\section*{How far does exchange bias scatter between small elements with few antiferromagnetic grains?}

I am modelling the reference layer of a magnetic tunnel junction. The element is a circular disc 50 nm across, and the IrMn layer that pins its ferromagnet has grains 8 nm in diameter. In my model each grain has one easy axis, which lies in the film plane and points in a random direction. All grains are equal and independent, and all of them have been fully set.

If every easy axis lay along the setting direction, all elements would have the same bias. With random axes, what mean bias is left, and how much does the bias differ from one element to the next? Does the pinning direction scatter as well? I would like a derivation in steps that I can check one at a time, with numbers for my disc at the end.

\section*{Answer}

For $N$ grains the mean bias is $2/\pi$ of the aligned-grain value, and the relative standard deviation between elements is $\sqrt{\pi^2/8-1}/\sqrt N$. For your disc this is 7.74\%. The pinning direction scatters too. The six problems below build this up, each with its solution.

Conventions: the film lies in the $xy$ plane, and $+x$ is the setting direction. Angles are measured from $+x$ and are in radians unless degrees are stated. Angle brackets denote the mean over an ensemble of elements. ``Bias'' means the size of the loop shift for a field applied along $x$.

\subsection*{Problem 1: From grains to a loop shift}

A ferromagnetic disc of area $A$, thickness $t_F$ and saturation magnetisation $M_s$ is uniformly magnetised in the film plane, at angle $\theta$. It has a uniaxial anisotropy constant $K>0$ with easy axis $x$. Each of $N$ antiferromagnetic grains covers an area $A/N$. The interface moment of grain $i$ points along the fixed angle $\varphi_i$ and couples to the ferromagnet with energy $-J(A/N)\cos(\theta-\varphi_i)$, where $J>0$. A field $B$ is swept slowly along $x$, from large positive to large negative values and back. Where is the centre of the hysteresis loop?

\paragraph{Solution.} The energy per volume of the ferromagnet is
\begin{equation}
e(\theta)=K\sin^2\theta-M_sB\cos\theta-\frac{J}{t_F}\,\frac1N\sum_{i=1}^{N}\cos(\theta-\varphi_i).
\end{equation}
Expand the last cosine as $\cos\theta\cos\varphi_i+\sin\theta\sin\varphi_i$ and define
\begin{equation}
B_0=\frac{J}{M_st_F},\qquad b=\frac1N\sum_{i=1}^{N}\cos\varphi_i,\qquad s=\frac1N\sum_{i=1}^{N}\sin\varphi_i .
\label{eq:defs}
\end{equation}
The energy becomes
\begin{equation}
e(\theta)=K\sin^2\theta-M_s(B+B_0b)\cos\theta-M_sB_0s\sin\theta .
\label{eq:energy}
\end{equation}
The grains therefore act as a constant field with components $B_0b$ along $x$ and $B_0s$ along $y$.

Let $B'=B+B_0b$ be the total field along $x$. Replacing $\theta$ by $\pi-\theta$ changes the sign of $\cos\theta$ and leaves $\sin\theta$ as it is. If $B'$ changes sign at the same time, the energy (\ref{eq:energy}) is unchanged. The downward sweep in $B'$ is thus the mirror image of the upward sweep. If the $x$ component of the magnetisation changes sign at $B'=-B_c$ on the way down, it does so at $B'=+B_c$ on the way up. The midpoint is $B'=0$, so the loop is centred at
\begin{equation}
B_{\mathrm{centre}}=-B_0\,b .
\label{eq:shift}
\end{equation}
The transverse component $s$ can change the width of the loop, but it does not move the centre. The bias of an element is $B_0b$, an average of one cosine per grain.

If all grains point along $x$, then $b=1$ and the bias is $B_0$. This is the aligned-grain value, and $b$ is the bias in units of it.

\subsection*{Problem 2: One grain with a random axis}

The easy axis of a grain has a uniformly distributed direction in the film plane. The interface moment can point either way along the axis. ``Fully set'' means that, with the ferromagnet held along $+x$, the grain has taken the sense with the lower coupling energy. Find the distribution, the mean and the variance of $c=\cos\varphi$.

\paragraph{Solution.} The two senses along one axis are $\varphi$ and $\varphi+\pi$. With $\theta=0$ their coupling energies are proportional to $-\cos\varphi$ and $+\cos\varphi$. The lower one has the positive cosine, so setting places every interface moment in the half plane $x>0$. (An axis exactly along $y$ has probability zero.) Each axis has one sense in this half plane, and the axes are uniform, so $\varphi$ is uniform on an interval of length $\pi$:
\begin{equation}
p(\varphi)=\frac1\pi,\qquad -\frac\pi2<\varphi<\frac\pi2 .
\end{equation}

The cosine is at most $c$ when $|\varphi|\ge\arccos c$. Since $|\varphi|$ is uniform between 0 and $\pi/2$,
\begin{equation}
P(\cos\varphi\le c)=1-\frac2\pi\arccos c,\qquad
f(c)=\frac{2}{\pi\sqrt{1-c^2}},\qquad 0<c<1 .
\label{eq:density}
\end{equation}
The density $f$ rises with $c$, so well-aligned grains are the most frequent in terms of $c$. There is still a broad supply of weak ones: setting $c=1/2$ in (\ref{eq:density}) shows that one third of the grains contribute less than half of the aligned value.

The first two moments follow from the uniform angle:
\begin{equation}
\langle c\rangle=\frac1\pi\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi=\frac2\pi,\qquad
\langle c^2\rangle=\frac1\pi\int_{-\pi/2}^{\pi/2}\cos^2\varphi\,d\varphi=\frac12 .
\end{equation}
With the short names $\mu$ for the mean and $v$ for the variance,
\begin{equation}
\mu=\frac2\pi,\qquad v=\frac12-\frac4{\pi^2}.
\label{eq:muv}
\end{equation}
Numerically $\mu=0.637$ and $v=0.0947$. The standard deviation of a single grain's contribution is $\sqrt v=0.308$ in units of the aligned value.

\subsection*{Problem 3: $N$ grains in one element}

Every element has the same number $N$ of equal grains, and their axes are independent. Find the mean bias and its relative standard deviation between elements.

\paragraph{Solution.} The mean of a sum is the sum of the means, so
\begin{equation}
\langle b\rangle=\frac1N\,N\mu=\frac2\pi .
\label{eq:mean}
\end{equation}
The mean bias is $2/\pi$ of the aligned-grain value for every $N$. Adding grains does not bring it closer to the aligned value.

For the variance, write $c_i=\cos\varphi_i$ and square the deviation from the mean:
\begin{equation}
\langle(b-\mu)^2\rangle=\frac1{N^2}\sum_{i=1}^{N}\sum_{j=1}^{N}\langle(c_i-\mu)(c_j-\mu)\rangle .
\end{equation}
For $i\neq j$ independence turns the mean of the product into a product of means, and each factor is zero. The $N$ terms with $i=j$ remain, and each equals $v$. Hence
\begin{equation}
\sigma_b^2=\frac vN=\frac1N\left(\frac12-\frac4{\pi^2}\right).
\label{eq:var}
\end{equation}
Divide the standard deviation by the mean. Since $v/\mu^2=(\pi^2/4)(1/2)-1$,
\begin{equation}
r=\frac{\sigma_b}{\langle b\rangle}=\frac{\kappa}{\sqrt N},\qquad
\kappa=\sqrt{\frac{\pi^2}{8}-1}=0.483.
\label{eq:main}
\end{equation}
The field $B_0$ multiplies both the standard deviation and the mean, so it has dropped out. The relative spread depends on the number of grains and on the distribution of their axes, but not on the coupling strength, provided that all grains and all elements share the same $B_0$.

The case $N=2$ can be checked by hand. The mean square of $b$ is
\begin{equation}
\frac14\left(\frac12+\frac12+2\,\frac{4}{\pi^2}\right)=\frac14+\frac2{\pi^2}.
\end{equation}
Subtracting $\mu^2=4/\pi^2$ leaves $1/4-2/\pi^2$, which is $v/2$, as (\ref{eq:var}) requires.

\subsection*{Problem 4: Scatter of the pinning direction}

The grains also produce the transverse component $s$ of (\ref{eq:defs}). Find its mean, its variance and its covariance with $b$. Then find the standard deviation of the angle $\psi$ between the total pinning field and the setting direction, to leading order in $1/\sqrt N$.

\paragraph{Solution.} The distribution of $\varphi$ is even and $\sin\varphi$ is odd, so $\langle\sin\varphi\rangle=0$. The product $\sin\varphi\cos\varphi$ is odd as well, so its mean vanishes too. The mean of $\sin^2\varphi$ is $1-\langle\cos^2\varphi\rangle=1/2$. The cross terms between different grains vanish as in Problem 3, which gives
\begin{equation}
\langle s\rangle=0,\qquad \sigma_s^2=\frac1{2N},\qquad \langle(b-\mu)s\rangle=0 .
\label{eq:trans}
\end{equation}
Strength along $x$ and transverse pull are uncorrelated.

These results can be tested through the squared length of the pinning vector. Adding the mean squares of the two components gives
\begin{equation}
\langle b^2+s^2\rangle=\mu^2+\frac vN+\frac1{2N}=\frac4{\pi^2}+\frac1N\left(1-\frac4{\pi^2}\right).
\end{equation}
For $N=1$ the right-hand side is 1, as it must be for a single unit vector.

The pinning angle satisfies $\tan\psi=s/b$. The deviations of $b$ from $\mu$ and of $s$ from zero are both of order $1/\sqrt N$. To first order in them, $\psi=s/\mu$, and therefore
\begin{equation}
\sigma_\psi=\frac{\sigma_s}{\mu}=\frac{\pi}{\sqrt{8N}} .
\label{eq:tilt}
\end{equation}
Comparison with (\ref{eq:main}) gives $N\sigma_\psi^2=1+Nr^2$. At this order the angular scatter in radians exceeds the relative scatter of the bias, by the factor $\sqrt{1+1/\kappa^2}=2.30$. The reason lies in the setting step. It makes every cosine positive, so the contributions along $x$ range from 0 to 1. The transverse contributions keep both signs and range from $-1$ to 1.

\subsection*{Problem 5: A bound on weak elements}

A standard deviation does not by itself say how many elements fall far below the mean. Find an upper bound on the probability that the bias of an element lies at least a fraction $\delta$ below the mean, with $0<\delta<1$.

\paragraph{Solution.} The event is $b\le(1-\delta)\mu$. Take any number $\tau>0$. The quantity
\begin{equation}
Q=\exp\left\{\tau N\left[(1-\delta)\mu-b\right]\right\}
\end{equation}
is positive for every element, and it is at least 1 when the event occurs. The probability of the event is therefore at most $\langle Q\rangle$. Since $Nb$ is a sum of independent cosines, the mean factorises:
\begin{equation}
P\left[b\le(1-\delta)\mu\right]\le\lambda^N,\qquad
\lambda=e^{\tau(1-\delta)\mu}\,\frac1\pi\int_{-\pi/2}^{\pi/2}e^{-\tau\cos\varphi}\,d\varphi .
\label{eq:bound}
\end{equation}

Each $\tau>0$ gives a valid bound, and a good choice makes $\lambda$ small. Expanding the logarithm to second order in $\tau$, with the mean and variance from (\ref{eq:muv}), gives
\begin{equation}
\ln\lambda=-\tau\delta\mu+\frac12\tau^2v+\dots
\end{equation}
The two terms written out have their minimum at
\begin{equation}
\tau=\frac{\delta\mu}{v}.
\label{eq:tau}
\end{equation}
This value is inserted into the full expression (\ref{eq:bound}). The expansion has served to choose $\tau$, and the bound does not depend on its accuracy.

For a shortfall of $\delta=0.2$ the choice is $\tau=1.34$, and the integral gives $\lambda=0.9219$. Because $\lambda$ is below 1, the bound falls exponentially with the number of grains.

\subsection*{Problem 6: The 50 nm disc with 8 nm grains}

Apply the results to the disc in the question. Take the grains as columns through the IrMn layer that fill the area, and let the stated diameter be that of a circle with the same area as one grain. For values in millitesla, use an assumed aligned-grain bias $B_0=100$ mT. Find the mean and the spread of the bias, the scatter of the pinning direction and the bound on weak elements. How many grains would bring the relative spread down to 0.05 or less?

\paragraph{Solution.} \emph{Number of grains.} The ratio of the areas is
\begin{equation}
\left(\frac{D}{d}\right)^2=\left(\frac{50}{8}\right)^2=39.1.
\end{equation}
The model needs a whole number of equal grains, so take $N=39$ for every disc.

\emph{Spread of the bias.} Equation (\ref{eq:main}) gives
\begin{equation}
r=\frac{0.483}{\sqrt{39}}=0.0774.
\end{equation}
The relative standard deviation between discs is 7.74\%. With the assumed $B_0$, the mean bias is $2B_0/\pi=63.7$ mT and the standard deviation is 4.93 mT. These two fields scale with the assumed $B_0$, whereas the percentage does not.

For two discs with independent grains the variances add. The difference between their biases has a standard deviation $\sqrt2$ times that of one disc, which is 6.97 mT.

\emph{Pinning direction.} Equation (\ref{eq:tilt}) gives $\sigma_\psi=0.178$ rad, or 10.2 degrees, to leading order in $1/\sqrt N$.

\emph{Weak elements.} For $\delta=0.2$ the bound (\ref{eq:bound}) is $\lambda^N=0.042$. In this model at most 4.2\% of the discs have a bias that lies a fraction 0.2 or more below the mean.

\emph{Grains needed for a smaller spread.} Solving $\kappa/\sqrt N\le r_{\mathrm{max}}$ for $N$ gives
\begin{equation}
N\ge\frac{\kappa^2}{r_{\mathrm{max}}^2}=\frac{\pi^2/8-1}{r_{\mathrm{max}}^2}.
\end{equation}
For $r_{\mathrm{max}}=0.05$ the smallest whole number is 94. At the same disc diameter this corresponds to grains of diameter $D/\sqrt N=5.16$ nm. With the original grains it corresponds to a disc of diameter $d\sqrt N=77.6$ nm.

If $N$ is replaced by the area ratio without rounding, the main result takes the form
\begin{equation}
r=\sqrt{\frac{\pi^2}{8}-1}\;\frac dD .
\end{equation}
Halving the grain diameter at fixed disc size halves the relative spread of the bias, and halving the disc diameter at fixed grain size doubles it. Both statements rest on the premises used throughout: equal, independent and fully set grains, each with one easy axis, and axes distributed uniformly in the film plane.

The relative standard deviation $r$ of the bias is plotted against the disc diameter $D$ for three fixed grain diameters $d$, with the unrounded area ratio in place of $N$. The finer the grains, the smaller the disc at which the curve falls to the marked limit $r_{\mathrm{max}}=0.05$. At the marked diameter of 50 nm, only the curve for the finest grains lies below this limit.

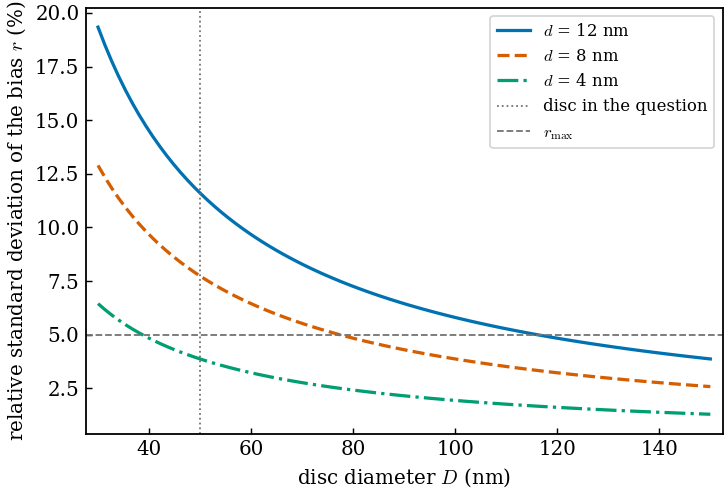

